# Which level is lower in a 43-layer film?

In a thin silicon film, the lowest electron level is split into a close pair. One state is even and the other odd under reflection about the film's centre. The figure shows their splitting in a one-orbital-per-layer model with flat, hard walls and no electric field.

In (a), each film of $N$ layers has an arm. Adding a layer turns the arm counterclockwise by $p$, the electron wave's phase advance per layer at a band minimum, and shortens it slightly. The arm's vertical part approximates $E_{\rm even}-E_{\rm odd}$. Panel (b) stands these vertical parts side by side as positive lengths and continues to thicker films.

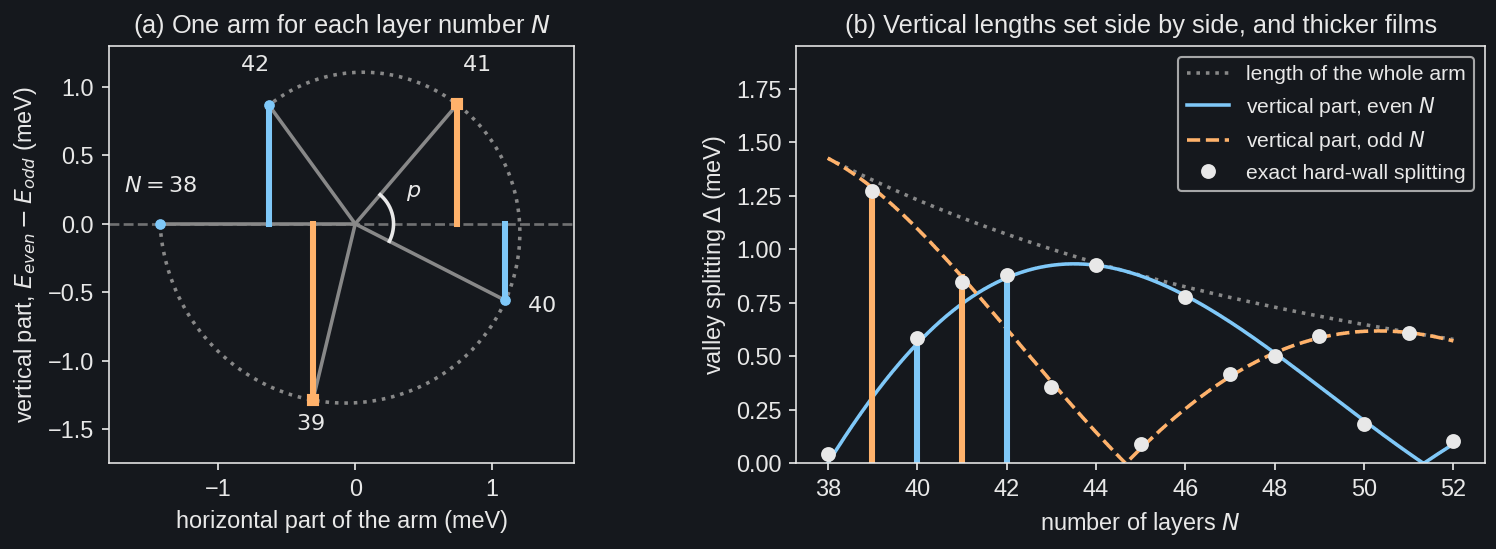

**Question.** Panel (a) stops at $N=42$. What happens at $N=43$?

- **A.** The odd state is lower, by about 0.4 meV.
- **B.** The even state is lower, by about 1.0 meV.
- **C.** The even state is lower, by about 0.4 meV.
- **D.** The odd state is lower, by about 0.9 meV.

**Answer: C.**

1. **The turn.** Arm 38 lies along the horizontal, so the tip of arm 39 gives $p\approx\arctan(1.29/0.31)\approx76^\circ$.
2. **The sign.** Arm 42 stands about $54^\circ$ above the left horizontal. One more turn carries it through that line to $22^\circ$ below. The vertical part is now negative, so the even state is lower.
3. **The size.** The dotted curve in (b) gives the new arm's length, about 1.0 meV. Its vertical part is $1.0\times\sin22^\circ\approx0.4$ meV. The white point at $N=43$, the model's exact result, lies close by.

**Why the others fail**

- **A** has the right size but the sign of films 41 and 42. Panel (b) can't reveal the change, because it shows only positive lengths.
- **B** takes the whole arm for the splitting; only its vertical part counts.
- **D** keeps the old sign and reads the solid blue curve, which applies only to even $N$.